# How a fixed lower component makes the energy collapse

A Dirac electron has an upper function $\psi$ and a lower function $\chi$. Two-component methods tie $\chi$ to $\psi$ through a decoupling matrix $X$. Here $X$ is replaced by the crude choice $X'=1$, which means $\chi=(\boldsymbol\sigma\cdot\mathbf p)\psi/2c$. For one electron, a point nucleus of charge $Z$ and a single Gaussian $\psi\propto e^{-\alpha r^2}$, the energy quotient is

$$q=\frac{T+V+W/4c^2}{1+T/2c^2}.$$

$T$ and $V$ are the kinetic and potential energies of $\psi$, and $W$ is the potential's matrix element in $(\boldsymbol\sigma\cdot\mathbf p)\psi$. Atomic units are used, with $c=137.036$ and the rest energy subtracted.

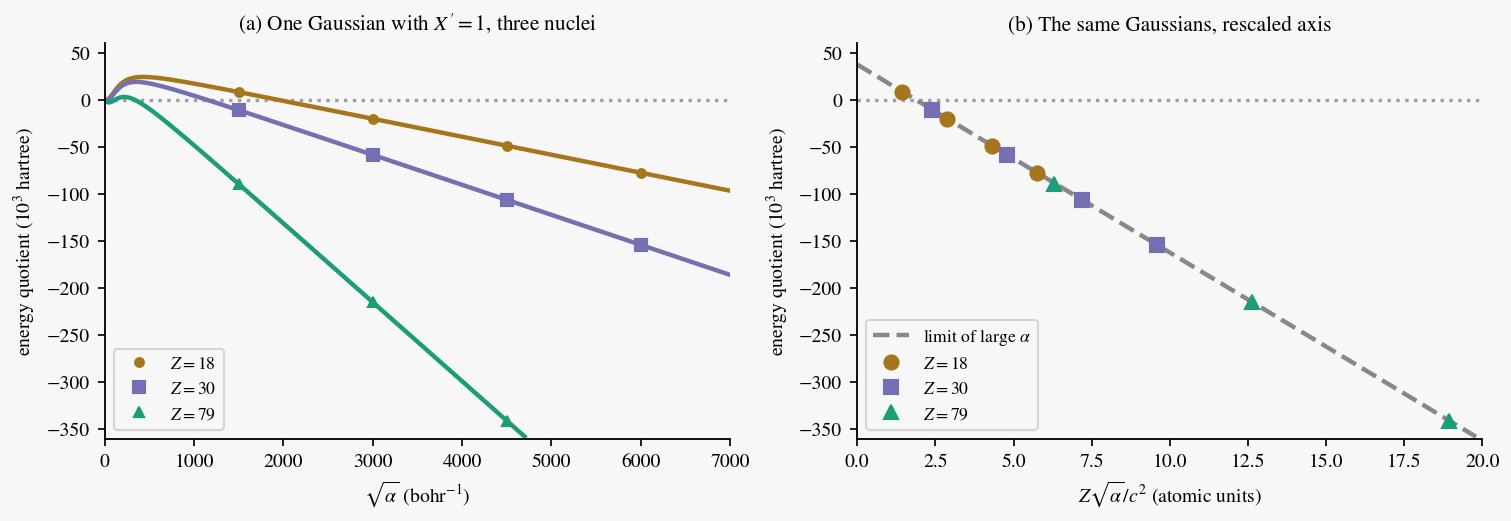

**1. How does the slope of the straight parts in panel (a) depend on $Z$?**

From $\sqrt\alpha=3000$ to $6000$, the circles fall by about 57 units of the vertical axis and the squares by about 96. The ratio is 1.7, as is $30/18$, so the slope is proportional to $Z$. This predicts a drop of $57\times79/18\approx250$ for gold over an equal width. Test it on the triangles at 1500 and 4500.

The reason is size. A Gaussian has a radius proportional to $1/\sqrt\alpha$, so the mean attraction in its lower function grows as $Z\sqrt\alpha$. At large $\alpha$ that function carries nearly all the norm: $T/2c^2$ is already about 90 at $\sqrt\alpha=1500$, against 1 for the upper function.

**2. Follow the dashed line in panel (b) to the left edge. What sets its height there?**

When $\alpha$ is large, $T/(T/2c^2)=2c^2$ survives beside the attraction. Halve the height you read, in hartree, and take the square root: the speed of light comes out to within the reading error.

The sign deserves thought, because a lower function alone would contribute $-2c^2$. Its coupling to the upper function adds $2T$ to the numerator, hence $+4c^2$ to the quotient. The sum is $+2c^2$, and the limiting law is

$$q\to 2c^2-\frac{4Z}{3}\sqrt{\frac{2\alpha}{\pi}}.$$

**3. A basis for Pd⁴⁵⁺ ($Z=46$) has a tightest Gaussian with $\alpha=4.66\times10^7$ bohr⁻². What does panel (b) say about the lowest energy obtained with $X'=1$?**

Here $\sqrt\alpha\approx6830$ bohr⁻¹, so the scaled coordinate is $46\times6830/137.036^2\approx16.7$. The height of the dashed line there estimates the quotient of this one function. The lowest eigenvalue in the whole basis cannot lie above that quotient, since mixing in other functions can only lower it.

A calculation with 17 Gaussians, this one included, gives about $-336\,000$ hartree, which is indeed below the line. With the exact $X$, the same basis puts the 1s level near $-1090$ hartree. The collapse therefore belongs to $X'=1$, and adding tighter functions makes it worse.

**4. The positive hump at the left of panel (a) shrinks from argon to gold. Does uranium ($Z=92$) still have one?**

The limiting law is not enough here. It puts gold's downward crossing of zero at $\sqrt\alpha\approx450$, clearly to the right of where the green curve crosses. At such moderate exponents the attraction $V$ in the upper function still counts.

Keep all three terms of the numerator and write $s=\sqrt\alpha$:

$$T+V+\frac{W}{4c^2}=s\left[\frac{3s}{2}-Z\sqrt{\frac{2}{\pi}}\left(2+\frac{s^2}{c^2}\right)\right].$$

The quotient is positive only if

$$Z<\frac32\sqrt{\frac{\pi}{2}}\;\frac{s}{2+s^2/c^2}.$$

The right side is largest at $s=\sqrt2\,c\approx194$ bohr⁻¹, close to the top of gold's small hump. Its value there is

$$Z_{\max}=\frac{3\sqrt\pi}{8}\,c\approx91.1.$$

Uranium lies just beyond it, so its curve stays below zero for every $\alpha>0$. Protactinium ($Z=91$) would barely rise above. This threshold is a property of one Gaussian with $X'=1$, not a critical charge of real atoms.